\section{Covariance of the Dirac equation and the spinor representation}

\subsection{Premises and conventions}

The Dirac equation describes an electron by a column $\psi$ of four complex functions, called a spinor. We require the equation to have the same form in all inertial frames, and derive from this how the four components mix when the frame changes.

The coordinates are $x^\mu=(ct,\mathbf r)$, and the metric $g=\mathrm{diag}(1,-1,-1,-1)$ raises and lowers Greek indices, which run from 0 to 3. Latin indices run from 1 to 3, and $\epsilon_{ijk}$ is the antisymmetric symbol with $\epsilon_{123}=1$. Repeated indices are summed, $[X,Y]=XY-YX$, and a dagger denotes the conjugate transpose. In SI units, a particle of mass $m$ and charge $q$ in the potential $A^\mu=(\phi/c,\mathbf A)$ obeys
\begin{equation}
(\gamma^\mu\Pi_\mu-mc)\,\psi=0,\qquad \Pi_\mu=i\hbar\,\partial_\mu-qA_\mu ,
\label{eq:dirac}
\end{equation}
where $\partial_\mu=\partial/\partial x^\mu$. The constant $4\times4$ matrices $\gamma^\mu$ satisfy
\begin{equation}
\gamma^\mu\gamma^\nu+\gamma^\nu\gamma^\mu=2g^{\mu\nu}.
\label{eq:clifford}
\end{equation}
We use the chiral basis, written in $2\times2$ blocks with the Pauli matrices $\sigma_k$:
\begin{equation}
\gamma^0=\begin{pmatrix}0&1\\1&0\end{pmatrix},\quad
\gamma^k=\begin{pmatrix}0&\sigma_k\\-\sigma_k&0\end{pmatrix},\quad
\gamma^5=i\gamma^0\gamma^1\gamma^2\gamma^3=\begin{pmatrix}-1&0\\0&1\end{pmatrix}.
\label{eq:basis}
\end{equation}
Here $\gamma^0$ is Hermitian and the $\gamma^k$ are anti-Hermitian, so Eq.~\eqref{eq:clifford} gives
\begin{equation}
\gamma^0\gamma^{\mu\dagger}\gamma^0=\gamma^\mu .
\label{eq:herm}
\end{equation}

A Lorentz transformation is a real linear map $x'^\mu=\Lambda^\mu{}_\nu x^\nu$ with $\Lambda^{T}g\Lambda=g$. Unless stated otherwise, it is proper ($\det\Lambda=1$) and orthochronous ($\Lambda^0{}_0\ge1$). We take $m$, $q$ and the $\gamma^\mu$ to be the same in all frames, and $A^\mu$ to transform like $x^\mu$. The spinor is taken to transform linearly,
\begin{equation}
\psi'(x')=S\,\psi(x),
\label{eq:law}
\end{equation}
with an invertible matrix $S$ that depends on $\Lambda$ but not on $x$.

\subsection{The covariance condition}

The chain rule gives $\partial_\mu=\Lambda^\nu{}_\mu\partial'_\nu$. The potential obeys $A_\mu=\Lambda^\nu{}_\mu A'_\nu$ because $\Lambda$ preserves the metric, and hence $\Pi_\mu=\Lambda^\nu{}_\mu\Pi'_\nu$. Insert this and $\psi=S^{-1}\psi'$ into Eq.~\eqref{eq:dirac}, and multiply from the left by $S$. Since the constant matrix $S$ passes through the derivatives,
\begin{equation}
\left(\Lambda^\nu{}_\mu\,S\gamma^\mu S^{-1}\,\Pi'_\nu-mc\right)\psi'=0 .
\end{equation}
Form invariance means that the operator in brackets equals $\gamma^\nu\Pi'_\nu-mc$. Comparing the coefficients of each $\Pi'_\nu$ gives $\Lambda^\nu{}_\mu S\gamma^\mu S^{-1}=\gamma^\nu$. Multiplying by $S^{-1}$ on the left and $S$ on the right, and renaming indices, yields the covariance condition
\begin{equation}
\boxed{S^{-1}\gamma^\mu S=\Lambda^\mu{}_\nu\,\gamma^\nu .}
\label{eq:cov}
\end{equation}
If $S_1$ solves it for $\Lambda_1$ and $S_2$ for $\Lambda_2$, applying it twice shows that $S_1S_2$ solves it for $\Lambda_1\Lambda_2$.

\subsection{Solving the condition}

Begin near the identity, with $\Lambda^\mu{}_\nu=\delta^\mu_\nu+\omega^\mu{}_\nu$ and $S=1+T$. To first order, $\Lambda^Tg\Lambda=g$ requires $\omega_{\mu\nu}=-\omega_{\nu\mu}$, which leaves six real parameters. To the same order, Eq.~\eqref{eq:cov} reads
\begin{equation}
[\gamma^\rho,T]=\omega^\rho{}_\nu\,\gamma^\nu .
\label{eq:inf}
\end{equation}
To construct $T$, move $\gamma^\rho$ through a product of two gamma matrices, using Eq.~\eqref{eq:clifford} twice:
\begin{equation}
[\gamma^\rho,\gamma^\mu\gamma^\nu]=2g^{\rho\mu}\gamma^\nu-2g^{\rho\nu}\gamma^\mu .
\end{equation}
Multiply by $\omega_{\mu\nu}$ and sum. By antisymmetry the two terms on the right are equal, and together they give $4\omega^\rho{}_\nu\gamma^\nu$. Equation~\eqref{eq:inf} is therefore solved by
\begin{equation}
T=\frac14\,\omega_{\mu\nu}\gamma^\mu\gamma^\nu=-\frac i4\,\omega_{\mu\nu}\sigma^{\mu\nu},\qquad
\sigma^{\mu\nu}=\frac i2[\gamma^\mu,\gamma^\nu].
\label{eq:T}
\end{equation}
The second form follows because $\sigma^{\mu\nu}=i\gamma^\mu\gamma^\nu$ for $\mu\ne\nu$.

Equation~\eqref{eq:inf} is linear in $\omega$, so this $T$ satisfies it for parameters of any size. To reach a finite transformation, define $G^\mu(\lambda)=e^{-\lambda T}\gamma^\mu e^{\lambda T}$ and differentiate:
\begin{equation}
\frac{dG^\mu}{d\lambda}=e^{-\lambda T}[\gamma^\mu,T]\,e^{\lambda T}=\omega^\mu{}_\nu\,G^\nu,\qquad G^\mu(0)=\gamma^\mu .
\end{equation}
This linear system with constant coefficients has the unique solution $G^\mu=(e^{\lambda\omega})^\mu{}_\nu\gamma^\nu$, where $\omega$ is the matrix with entries $\omega^\mu{}_\nu$. At $\lambda=1$ we recover Eq.~\eqref{eq:cov}, with
\begin{equation}
\boxed{\Lambda=e^{\omega},\qquad S=\exp\!\left(-\frac i4\,\omega_{\mu\nu}\sigma^{\mu\nu}\right).}
\label{eq:S}
\end{equation}
By the polar decomposition theorem, every proper orthochronous $\Lambda$ is a rotation followed by a boost, that is, by a change of velocity without rotation. Each factor has the form $e^\omega$, so products of the matrices \eqref{eq:S} supply a solution for every such $\Lambda$.

\subsection{Reduction to two-component spinors}

Name the six parameters by $\omega_{0k}=\eta_k$ and $\omega_{ij}=\epsilon_{ijk}\theta_k$. With $\boldsymbol\eta=0$, the map $\Lambda$ turns vectors by the angle $|\boldsymbol\theta|$ about $\boldsymbol\theta$ in the right-handed sense. With $\boldsymbol\theta=0$, it gives a particle at rest the speed $c\tanh|\boldsymbol\eta|$ along $\boldsymbol\eta$; the vector $\boldsymbol\eta$ is called the rapidity.

Block multiplication in Eq.~\eqref{eq:basis} gives $\gamma^0\gamma^k=\alpha_k$ and, for $i\ne j$, $\gamma^i\gamma^j=-i\epsilon_{ijk}\Sigma_k$, where
\begin{equation}
\alpha_k=\begin{pmatrix}-\sigma_k&0\\0&\sigma_k\end{pmatrix},\qquad
\Sigma_k=\begin{pmatrix}\sigma_k&0\\0&\sigma_k\end{pmatrix}.
\end{equation}
Thus $T=\tfrac12\boldsymbol\eta\cdot\boldsymbol\alpha-\tfrac i2\boldsymbol\theta\cdot\boldsymbol\Sigma$ is block diagonal, and so is its exponential:
\begin{equation}
S=\begin{pmatrix}S_L&0\\0&S_R\end{pmatrix},\qquad
S_L=e^{-(i\boldsymbol\theta+\boldsymbol\eta)\cdot\boldsymbol\sigma/2},\qquad
S_R=e^{-(i\boldsymbol\theta-\boldsymbol\eta)\cdot\boldsymbol\sigma/2}.
\label{eq:blocks}
\end{equation}
The upper pair of components, $\psi_L$, and the lower pair, $\psi_R$, therefore transform separately. They are called the left-handed and right-handed parts, with chirality (eigenvalue of $\gamma^5$) equal to $-1$ and $+1$. They respond alike to rotations and with opposite rapidity to boosts.

To classify the blocks, write $T=-i(\boldsymbol\theta\cdot\mathbf J+\boldsymbol\eta\cdot\mathbf K)$ with $\mathbf J=\boldsymbol\Sigma/2$ and $\mathbf K=i\boldsymbol\alpha/2$, and form
\begin{equation}
\mathbf N^+=\frac{\mathbf J+i\mathbf K}{2}=\begin{pmatrix}\boldsymbol\sigma/2&0\\0&0\end{pmatrix},\qquad
\mathbf N^-=\frac{\mathbf J-i\mathbf K}{2}=\begin{pmatrix}0&0\\0&\boldsymbol\sigma/2\end{pmatrix}.
\end{equation}
These two sets commute with each other, and each obeys the angular momentum rule $[N_i^\pm,N_j^\pm]=i\epsilon_{ijk}N_k^\pm$. We label a block by its two spins $(j_+,j_-)$. On $\psi_L$ the set $\mathbf N^+$ has spin $1/2$ and $\mathbf N^-$ has spin 0, while on $\psi_R$ the roles are exchanged. The Dirac spinor thus carries the representation
\begin{equation}
\boxed{\left(\tfrac12,0\right)\oplus\left(0,\tfrac12\right).}
\end{equation}
Neither block can be reduced further, because the three Pauli matrices share no eigenvector. For space inversion, the improper map $\Lambda=\mathrm{diag}(1,-1,-1,-1)$, Eq.~\eqref{eq:cov} is solved by $S=\gamma^0$, which exchanges the two blocks.

\subsection{Uniqueness up to sign}

Suppose that $S$ and $\tilde S$ solve Eq.~\eqref{eq:cov} for the same $\Lambda$. Then $M=\tilde SS^{-1}$ commutes with all four $\gamma^\mu$, and hence with $\gamma^5$. Commuting with $\gamma^5$ makes $M$ block diagonal, and commuting with $\gamma^0$ makes its two blocks equal. Commuting with the $\gamma^k$ makes that block commute with all Pauli matrices, so it is a multiple of the unit matrix. The covariance condition therefore fixes $S$ up to a nonzero complex factor, $\tilde S=\kappa S$.

We fix the normalisation by requiring $S$ to be a product of exponentials of the form \eqref{eq:S}. The Pauli matrices are traceless and $\det e^X=e^{\mathrm{tr}X}$, so each $2\times2$ block of such a product has determinant 1. If both $S$ and $\tilde S$ are normalised in this way, then $\kappa^2=1$, or $\kappa=\pm1$.

Both signs occur. As a rotation angle grows from 0 to $2\pi$, the matrix $\Lambda$ returns to the identity, whereas Eq.~\eqref{eq:blocks} carries $S$ continuously from $1$ to $-1$. Each $\Lambda$ thus corresponds to a pair $\pm S$, and for any choice of representatives
\begin{equation}
S(\Lambda_1)\,S(\Lambda_2)=\pm S(\Lambda_1\Lambda_2).
\end{equation}

\subsection{The inverse and the probability current}

Taking the conjugate transpose reverses the order of the factors in Eq.~\eqref{eq:T}. Since $\omega_{\mu\nu}$ is real and antisymmetric, Eq.~\eqref{eq:herm} gives $\gamma^0T^\dagger\gamma^0=\tfrac14\omega_{\mu\nu}\gamma^\nu\gamma^\mu=-T$. Using $(\gamma^0)^2=1$ in each term of the exponential series, we obtain
\begin{equation}
\boxed{S^{-1}=\gamma^0S^\dagger\gamma^0 .}
\label{eq:adj}
\end{equation}
The relation carries over to products, because inversion and conjugate transposition both reverse the order of factors.

The adjoint spinor $\bar\psi=\psi^\dagger\gamma^0$ consequently transforms as $\bar\psi'=\bar\psi S^{-1}$. Together with Eq.~\eqref{eq:cov}, this gives
\begin{equation}
\bar\psi'\psi'=\bar\psi\psi,\qquad
\bar\psi'\gamma^\mu\psi'=\Lambda^\mu{}_\nu\,\bar\psi\gamma^\nu\psi .
\end{equation}
The sign of $S$ cancels in both expressions. The probability density $\psi^\dagger\psi=\bar\psi\gamma^0\psi$ is thus the time component of a four-vector, the probability current divided by $c$.

\subsection{Illustration: hydrogen-like bismuth in a storage ring}

We find the probability that the electron of a moving Bi$^{82+}$ ion has right-handed chirality in the laboratory. The model assumes a point nucleus of infinite mass and charge $Ze$, with $Z=83$, whose Coulomb potential is the whole field acting on the electron ($q=-e$). The ion crosses a field-free straight section of the ring along $z$ at a constant speed with $v/c=0.7$. The electron occupies the $1s_{1/2}$ state with its angular momentum along $+z$. Unprimed quantities refer to the ion's rest frame and primed ones to the laboratory.

Measure lengths in $\hbar/mc$ and energies in $mc^2$, and put $\zeta=Z\alpha_{\mathrm f}<1$, where $\alpha_{\mathrm f}$ is the fine-structure constant. For a stationary state of energy $E$, Eq.~\eqref{eq:dirac} becomes
\begin{equation}
\left(-i\boldsymbol\alpha\cdot\nabla+\gamma^0-\frac{\zeta}{r}\right)\psi=E\psi .
\end{equation}
Insert $\psi=f(r)\,(1+ia\,\boldsymbol\alpha\cdot\hat{\mathbf r})\,u$, with a real constant $a$ and $u=(1,0,1,0)^T/\sqrt2$. The columns $u$ and $(\boldsymbol\alpha\cdot\hat{\mathbf r})u$ are independent, having the eigenvalues $+1$ and $-1$ of $\gamma^0$. Their coefficients give
\begin{equation}
a\left(\frac{df}{dr}+\frac{2f}{r}\right)=\left(E-1+\frac\zeta r\right)f,\qquad
\frac{df}{dr}=-a\left(E+1+\frac\zeta r\right)f .
\end{equation}
Both equations are satisfied by
\begin{equation}
f\propto r^{s-1}e^{-\zeta r},\qquad E=s=\sqrt{1-\zeta^2},\qquad a=\sqrt{\frac{1-s}{1+s}} ,
\end{equation}
and we normalise the real function $f$ by $(1+a^2)\int f^2\,d^3r=1$. In polar angles $\vartheta,\varphi$, with the upper sign for $R$, the two parts are
\begin{equation}
\psi_{R,L}=\frac{f}{\sqrt2}\begin{pmatrix}1\pm ia\cos\vartheta\\ \pm ia\sin\vartheta\,e^{i\varphi}\end{pmatrix}.
\end{equation}

The laboratory state follows from the boost along $z$ with $\tanh\eta=v/c$, for which Eq.~\eqref{eq:blocks} gives $S_{R,L}=\mathrm{diag}(e^{\pm\eta/2},e^{\mp\eta/2})$. Hence
\begin{equation}
\psi'^{\dagger}_{R,L}\psi'_{R,L}=\frac{f^2}{2}\left[e^{\pm\eta}\left(1+a^2\cos^2\vartheta\right)+e^{\mp\eta}a^2\sin^2\vartheta\right].
\label{eq:dens}
\end{equation}
The two densities add up to $\cosh\eta$ times the rest-frame density $(1+a^2)f^2$. At fixed laboratory time, $z=(z'-vt')\cosh\eta$ implies $d^3r'=d^3r/\cosh\eta$. The contraction of the volume cancels the rise in density, and the total probability remains 1.

Now integrate Eq.~\eqref{eq:dens} over the laboratory volume. The angular averages of $\cos^2\vartheta$ and $\sin^2\vartheta$ are $1/3$ and $2/3$, so the two chiralities have the probabilities
\begin{equation}
P_{R,L}=\frac12\left[1\pm\frac vc\,\frac{1-a^2/3}{1+a^2}\right]=\frac12\left[1\pm\frac vc\,\frac{1+2s}{3}\right].
\end{equation}

For the given speed, the rapidity is $\eta=0.867$ and the density rises by the factor $\cosh\eta=1.40$. The boost multiplies the first and fourth spinor components by $e^{-\eta/2}=0.648$, and the second and third by $e^{\eta/2}=1.54$. The nuclear charge gives $\zeta=0.606$ and $s=0.796$. The model ion, which has $P_R=P_L=1/2$ at rest, therefore has
\begin{equation}
P_R=0.802,\qquad P_L=0.198
\end{equation}
in the laboratory. Without binding ($\zeta\to0$, $s\to1$) the same boost gives $P_R=(1+v/c)/2=0.850$, so the Coulomb binding reduces the difference $P_R-P_L$ by the factor $(1+2s)/3=0.864$.

Can a fast enough boost make the bound electron purely right-handed? The figure shows $P_R$ and $P_L$ against $v/c$ for the $1s_{1/2}$ state with $Z=83$ and for an unbound electron, both with angular momentum along $+z$. All four lines start from $1/2$, but as $v\to c$ only the unbound electron reaches $P_R=1$, while the bound one approaches $P_R=0.932$ and keeps a left-handed probability $P_L=(1-s)/3=0.068$.

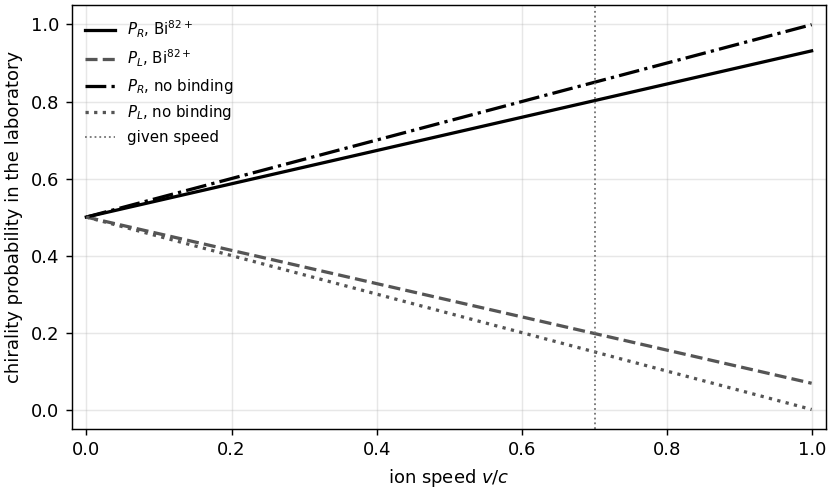

